# Why the gap of a strained (16,0) nanotube peaks

You read the sharp peak of the pink curve in (c) as the strain where bond weakening takes over and starts to pull the bands together. The peak actually comes from a minimum taken over a list of integers. The method is zone folding: solve a flat, strained graphene sheet in a tight-binding model, then keep only the waves that fit around the tube. Here $j$ counts the wavelengths around the circumference, and each V in (a) and (b) is the sheet's band separation before that restriction.

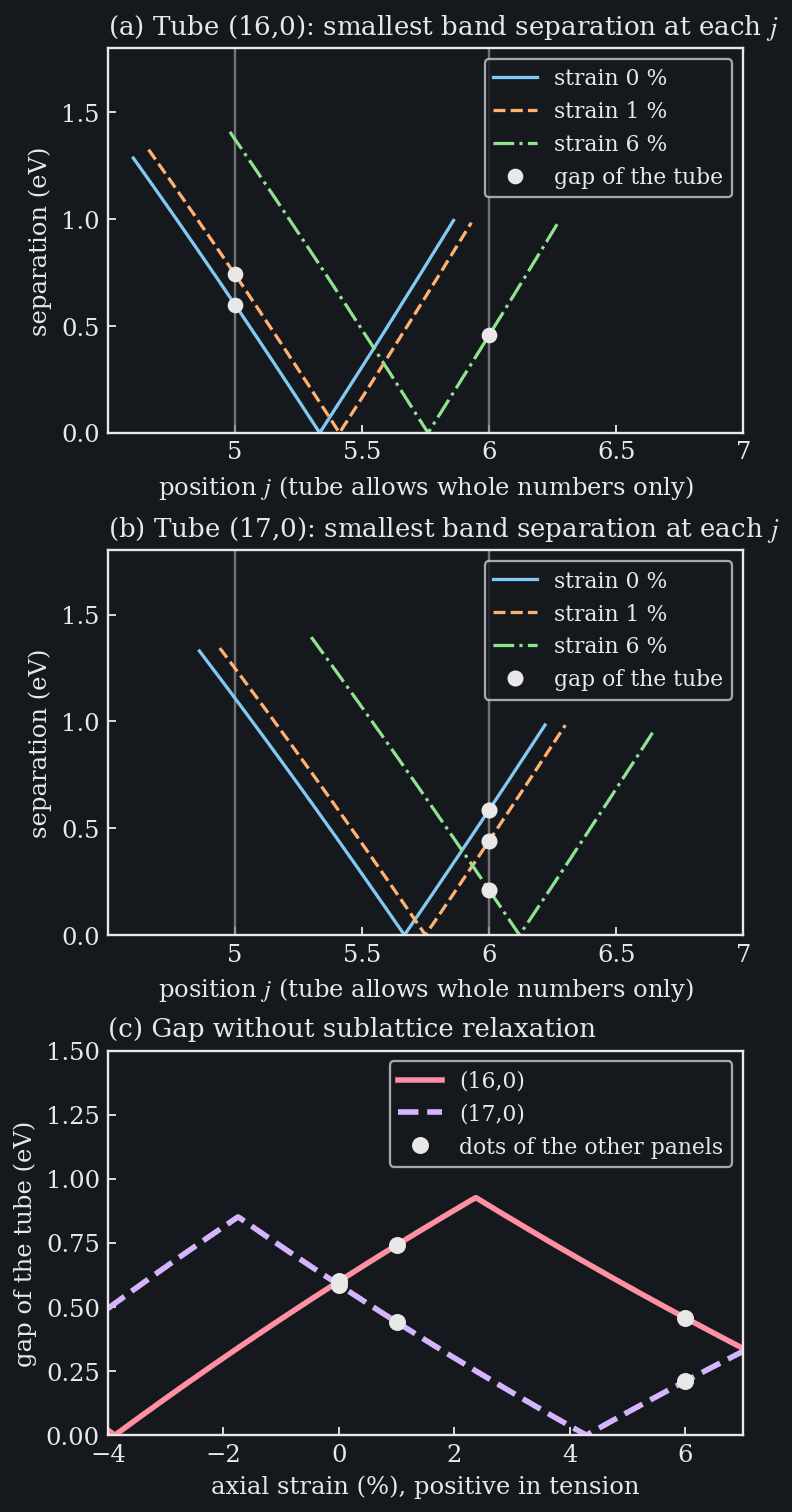

**What the algorithm does.** It reads each V at whole $j$ only and returns the smallest value. The tip of the V, where the sheet's bands touch, counts only if it lands on an integer.

Now follow the green curve in (a) up its left arm to the grey line at 5. That height is what a code would return at 6 % if it kept using $j=5$, the correct line at 0 and 1 %. It is about three times the true gap, marked by the white dot at $j=6$. The separation on line 5 never turned round; line 6 undercut it.

You can predict where. The handover comes when the tip is about midway between the lines, at 5.5. From the blue to the green curve the tip moves from 5.33 to 5.76, so at a steady rate it gets there at

$$\frac{5.50-5.33}{5.76-5.33}\times 6\,\% \approx 2.4\,\%.$$

Compare that with the pink peak.

**What the settings do.**

- **Tube index $n$** places the tip, at $n/3$ without strain. Going from 16 to 17 moves it from just above 5 to just below 6, so tension now drives it towards the nearest line. For the gap to close, the tip must reach 6 itself: $(6-5.67)/(6.12-5.67)\times 6\,\%\approx 4.4\,\%$. Check where the purple curve touches zero.
- **Strain** slides the V. The tip sits where $t_1=2t_2\cos(\pi j/n)$, with $t_1$ the hopping along axial bonds and $t_2$ along inclined ones. Tension weakens $t_1$ more, so the cosine must fall and $j$ must rise.
- **Hopping decay with bond length** sets how fast it slides. For small strain, doubling the decay constant doubles the shift. With no decay, the V stays put however much you stretch the tube.
- **Sublattice relaxation** is off here. Letting the two sublattices slide against each other makes the bonds less unequal. With a plausible bending stiffness the V moves about a third more slowly, which pushes the (16,0) peak to nearly 4 % and the (17,0) closure to nearly 7 %.

So in your own code, search over all integers again at every strain. The two kinds of kink in (c) then explain themselves: at a peak, two lines tie for the minimum; at a zero, the tip crosses one line.